# Goldstone condition for the ALSDA transverse susceptibility

## Statement

**Premises.**

1. Electrons in a finite volume with periodic boundary conditions are described by Kohn–Sham theory. There is no spin–orbit coupling and no static external magnetic field.
2. The exchange–correlation energy is $E_{xc}=\int e_{xc}(n,|\mathbf m|)\,d^3r$, with $n$ the electron density and $\mathbf m=\langle\boldsymbol\sigma\rangle$ the spin density, counted in electrons per volume. In the adiabatic local spin-density approximation (ALSDA), the same function is used at each instant of a time-dependent process.
3. The self-consistent ground state is collinear, $\mathbf m=m(\mathbf r)\hat{\mathbf z}$ with $m=n_\uparrow-n_\downarrow>0$. Both spins are occupied according to one function $f(\varepsilon)$ of the orbital energy.

**Conventions.** A magnetic field $\mathbf b$ has the unit of energy and enters the Hamiltonian as $-\tfrac12\mathbf b\cdot\boldsymbol\sigma$. Circular components are $b_+=b_x+ib_y$ and $m_+=m_x+im_y$, with time dependence $e^{-i\omega t}$. The exchange splitting is $\Delta(\mathbf r)=v_{xc\downarrow}-v_{xc\uparrow}$. The Kohn–Sham susceptibility $\chi_0$ is defined by $m_+=\chi_0b_+$, where $b_+$ is the total transverse field and a product with $\chi_0$ implies integration over the second position.

**Result.** The transverse ALSDA kernel is local,

$$K(\mathbf r)=\frac{\Delta(\mathbf r)}{m(\mathbf r)},$$

and the static susceptibility obeys

$$\int\chi_0(\mathbf r,\mathbf r';0)\,\Delta(\mathbf r')\,d^3r'=m(\mathbf r).\qquad\text{(G)}$$

Hence $(1-K\chi_0)\Delta=0$ and $(1-\chi_0K)m=0$ at $\omega=0$: the response equations have a zero mode.

**Corollary (spurious gap).** Let $\Delta$ be independent of position, and let an incomplete set of spin-down states give $\chi_0'\Delta=m'$ instead of $m$, with $m'/m$ independent of position. If the kernel is still $\Delta/m$, the uniform mode moves from zero to

$$\hbar\omega_0=\Delta\left(1-\frac{m'}{m}\right).$$

## Proof

### Step 1: the kernel

The exchange–correlation field is defined by $\delta E_{xc}=\int(v_0\,\delta n-\tfrac12\mathbf b_{xc}\cdot\delta\mathbf m)\,d^3r$. Since $e_{xc}$ depends on the spin density through its length,

$$\mathbf b_{xc}=-2\,\frac{\partial e_{xc}}{\partial|\mathbf m|}\,\frac{\mathbf m}{|\mathbf m|}.$$

In the ground state this field points along $z$. The potentials are then $v_{xc\uparrow}=v_0-\tfrac12b_{xc}$ and $v_{xc\downarrow}=v_0+\tfrac12b_{xc}$, so $b_{xc}=\Delta$.

Add a small transverse part $\delta\mathbf m_\perp$. The length $\sqrt{m^2+|\delta\mathbf m_\perp|^2}$ is unchanged to first order, so the field keeps its magnitude $\Delta$ and turns with the spin density:

$$\delta\mathbf b_{xc,\perp}=\frac{\Delta}{m}\,\delta\mathbf m_\perp .$$

This is $K=\Delta/m$. It contains no frequency, because the functional is evaluated at the instantaneous density.

### Step 2: the Kohn–Sham susceptibility

The ground-state Hamiltonians of the two spins are

$$h_\uparrow=h-\tfrac12\Delta,\qquad h_\downarrow=h+\tfrac12\Delta,$$

where $h$ holds the kinetic energy and all spin-independent potentials. Their orthonormal orbitals are $\phi_{i\uparrow}$ and $\phi_{j\downarrow}$, with energies $\varepsilon_{i\uparrow}$ and $\varepsilon_{j\downarrow}$ and occupations $f_{i\uparrow}$ and $f_{j\downarrow}$.

A transverse field is off-diagonal in spin, whereas the ground-state density matrix is diagonal. The first-order density matrix is therefore off-diagonal, and neither $n$ nor $m_z$ changes to this order. The required matrix element of the perturbation is

$$V_{ji}=\langle j{\downarrow}|V|i{\uparrow}\rangle=-\tfrac12\int\phi_{j\downarrow}^*\,b_+\,\phi_{i\uparrow}\,d^3r .$$

Switch the field on as $e^{\eta t/\hbar}$ with $\eta\to0^+$. The linearised equation $i\hbar\,\partial_t\delta\rho=[h_0,\delta\rho]+[V,\rho_0]$, with $h_0$ and $\rho_0$ the ground-state Hamiltonian and density matrix, gives

$$(\hbar\omega+i\eta)\,\delta\rho_{ji}=(\varepsilon_{j\downarrow}-\varepsilon_{i\uparrow})\,\delta\rho_{ji}+(f_{i\uparrow}-f_{j\downarrow})V_{ji}.$$

Because $\sigma_x+i\sigma_y=2|{\uparrow}\rangle\langle{\downarrow}|$, the transverse spin density is

$$m_+(\mathbf r)=2\sum_{ij}\phi_{i\uparrow}^*(\mathbf r)\,\phi_{j\downarrow}(\mathbf r)\,\delta\rho_{ji}.$$

Solving for $\delta\rho_{ji}$ and inserting it, the factors $2$ and $-\tfrac12$ combine to reverse the sign of the denominator:

$$\chi_0(\mathbf r,\mathbf r';\omega)=\sum_{ij}(f_{i\uparrow}-f_{j\downarrow})\,\frac{\phi_{i\uparrow}^*(\mathbf r)\phi_{j\downarrow}(\mathbf r)\phi_{j\downarrow}^*(\mathbf r')\phi_{i\uparrow}(\mathbf r')}{\varepsilon_{j\downarrow}-\varepsilon_{i\uparrow}-\hbar\omega-i\eta}.$$

### Step 3: the sum rule (G)

The two Hamiltonians differ by $h_\downarrow-h_\uparrow=\Delta$. Let $h_\downarrow$ act to the left and $h_\uparrow$ to the right:

$$\langle\phi_{j\downarrow}|\Delta|\phi_{i\uparrow}\rangle=(\varepsilon_{j\downarrow}-\varepsilon_{i\uparrow})\langle\phi_{j\downarrow}|\phi_{i\uparrow}\rangle .$$

Apply $\chi_0(\omega=0)$ to $\Delta$. For unequal energies, the energy difference cancels the denominator as $\eta\to0^+$. For equal energies, the numerator $f_{i\uparrow}-f_{j\downarrow}$ vanishes by premise 3, so such a pair contributes zero both before and after the cancellation. Therefore

$$(\chi_0\Delta)(\mathbf r)=\sum_{ij}(f_{i\uparrow}-f_{j\downarrow})\,\phi_{i\uparrow}^*(\mathbf r)\phi_{j\downarrow}(\mathbf r)\langle\phi_{j\downarrow}|\phi_{i\uparrow}\rangle .$$

In the part with $f_{i\uparrow}$, completeness of the spin-down orbitals gives $\sum_j\phi_{j\downarrow}(\mathbf r)\langle\phi_{j\downarrow}|\phi_{i\uparrow}\rangle=\phi_{i\uparrow}(\mathbf r)$. In the part with $f_{j\downarrow}$, completeness of the spin-up orbitals gives $\sum_i\phi_{i\uparrow}^*(\mathbf r)\langle\phi_{j\downarrow}|\phi_{i\uparrow}\rangle=\phi_{j\downarrow}^*(\mathbf r)$. Thus

$$\chi_0\Delta=\sum_if_{i\uparrow}|\phi_{i\uparrow}|^2-\sum_jf_{j\downarrow}|\phi_{j\downarrow}|^2=m .$$

### Step 4: the zero mode

The total transverse field is the external field plus the induced exchange–correlation field, $b_+=b_+^{ext}+Km_+$. With $m_+=\chi_0b_+$ this can be written in two ways:

$$(1-K\chi_0)\,b_+=b_+^{ext},\qquad(1-\chi_0K)\,m_+=\chi_0b_+^{ext}.$$

At $\omega=0$, (G) gives $K\chi_0\Delta=(\Delta/m)\,m=\Delta$ and $\chi_0Km=\chi_0\Delta=m$. Both homogeneous equations thus have a nonzero solution.

This solution is a rigid rotation. Turning all spins by a small angle $\theta$ from $z$ towards $x$ produces $m_+=\theta m(\mathbf r)$ and $b_+=\theta\Delta(\mathbf r)$, which satisfy the equations without an external field. $\blacksquare$

### Step 5: the spurious gap

For a uniform $\Delta$, $h_\uparrow$ and $h_\downarrow$ differ by a constant. The orbitals of both spins can be chosen with the same spatial functions, and $\varepsilon_{j\downarrow}=\varepsilon_{j\uparrow}+\Delta$. A uniform field then connects each orbital with its own spin-reversed partner, and each such transition has energy $\Delta$. Away from $\hbar\omega=\Delta$, the response to a uniform field of unit strength is

$$(\chi_01)(\mathbf r;\omega)=\frac{m(\mathbf r)}{\Delta-\hbar\omega}.$$

If some spin-down states are left out of the sum, their pairs disappear while the remaining transition energies stay at $\Delta$. The numerator becomes $m'(\mathbf r)$. With $m'/m$ independent of position, a uniform field solves the homogeneous equation when

$$1-\frac{\Delta}{m}\,\frac{m'}{\Delta-\hbar\omega}=0,$$

which gives $\hbar\omega_0=\Delta(1-m'/m)$. For $m'=m$ the frequency is zero. $\blacksquare$

If the omitted states are empty, each omitted pair removes a contribution $f_{i\uparrow}|\phi_{i\uparrow}|^2\ge0$ from $m$. Then $m'\le m$, and the spurious gap is not negative.

In the truncated calculation, the kernel $K'=\Delta/m'$ restores the zero mode for $m'>0$, because $1-K'm'/\Delta=0$.

## Illustration: a spin-polarised electron gas in a model doped semiconductor

The model is a homogeneous three-dimensional gas at zero temperature in a single parabolic band, with a uniform neutralising background. Its assumed parameters are an electron density $n=$ 2 × 10¹⁷ cm$^{-3}$, an effective mass $m^*=$ 0.3 electron masses and a relative permittivity $\epsilon_r=$ 10. The gas is taken as fully polarised, so $m=n$. The functional is Dirac's local exchange with the screened Coulomb strength $C=e^2/(4\pi\epsilon_0\epsilon_r)$:

$$e_x=-\frac34\left(\frac6\pi\right)^{1/3}C\left(n_\uparrow^{4/3}+n_\downarrow^{4/3}\right),\qquad v_{x\sigma}=\frac{\partial e_x}{\partial n_\sigma}=-C\left(\frac{6n_\sigma}{\pi}\right)^{1/3}.$$

**Ground state.** The spin-up electrons fill a sphere of radius $k_F=(6\pi^2n)^{1/3}=$ 0.228 nm$^{-1}$. With $n_\downarrow=0$ the splitting and the spin-up Fermi energy, measured from the spin-up band bottom, are

$$\Delta=\frac{Ck_F}{\pi},\qquad E_F=\frac{\hbar^2k_F^2}{2m^*}.$$

Their values are $\Delta=$ 10.4 meV and $E_F=$ 6.60 meV. The spin-down band starts at $\Delta$ above the spin-up band bottom. Since $\Delta>E_F$, it is empty, and the assumed full polarisation is self-consistent.

**Complete sum.** Each occupied plane wave has its spin-down partner, so $\chi_0=n/(\Delta-\hbar\omega)$ for a uniform field. With $K=\Delta/n$ the full susceptibility is

$$\chi=\frac{\chi_0}{1-K\chi_0}=-\frac{n}{\hbar\omega},$$

whose pole lies at zero frequency, as the Goldstone condition requires.

**Truncated sum.** Now keep the spin-down plane waves whose kinetic energy is at most an assumed cutoff $T_c=$ 6.0 meV. This lies below $E_F$, so the outermost occupied spin-up states lose their partners. The recovered spin density is that of a sphere of radius $k_c=\sqrt{2m^*T_c}/\hbar$:

$$m'=\int_0^{k_c}\frac{4\pi k^2\,dk}{(2\pi)^3}=\frac{k_c^3}{6\pi^2},\qquad\frac{m'}{m}=\left(\frac{k_c}{k_F}\right)^3=\left(\frac{T_c}{E_F}\right)^{3/2}.$$

The recovered fraction is $m'/m=$ 0.867. With the kernel left at $\Delta/m$, the uniform mode appears at

$$\hbar\omega_0=\Delta\left[1-\left(\frac{T_c}{E_F}\right)^{3/2}\right],$$

which is 1.39 meV instead of zero. This gap belongs to the truncated sum: raising $T_c$ to $E_F$ restores all partners of the occupied states, gives $m'=m$ and closes it.

Step 5 is illustrated by plotting the energy $\hbar\omega_0$ of the uniform mode against the cutoff $T_c$, with the kernel left at $\Delta/m$ and with $n=$ 2 × 10¹⁷ cm$^{-3}$, $m^*=$ 0.3 electron masses and $\epsilon_r=$ 10 held fixed. The spurious gap shrinks as the cutoff rises, reaches zero at $E_F=$ 6.60 meV and stays there for all higher cutoffs.

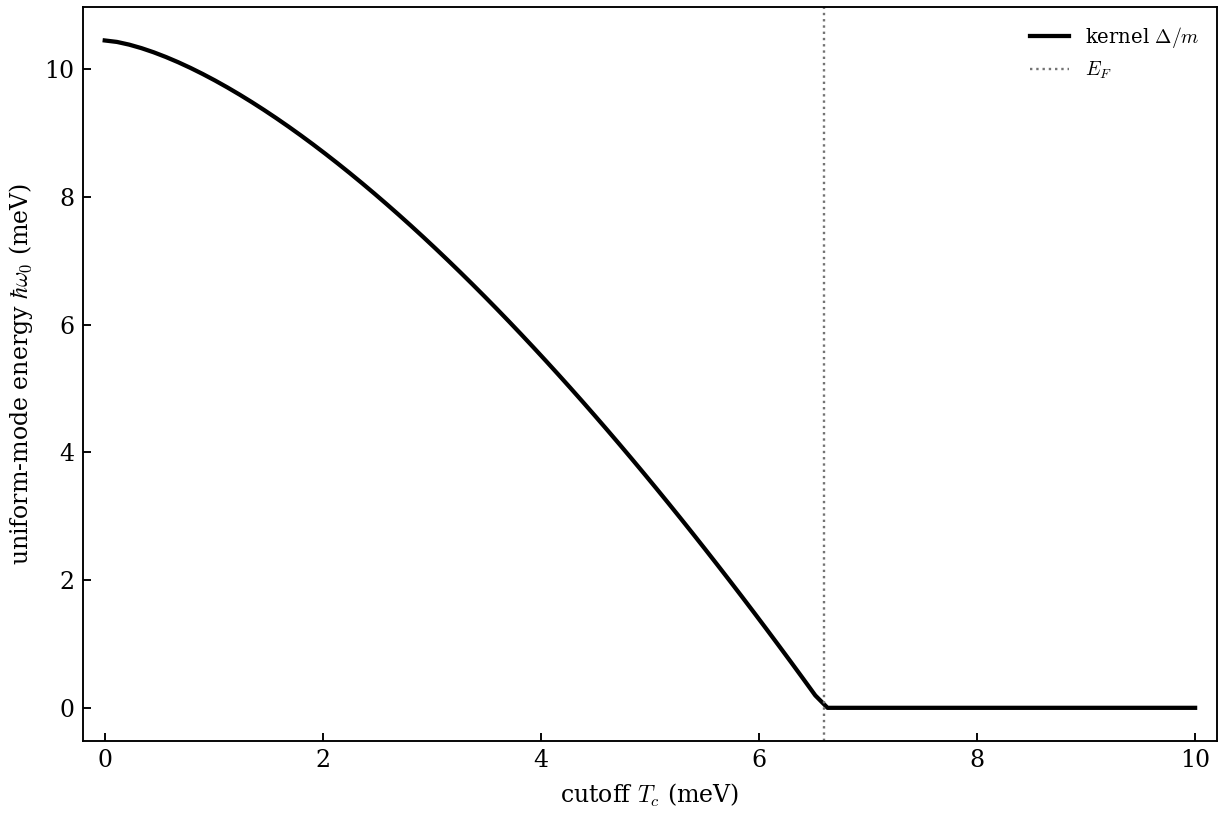

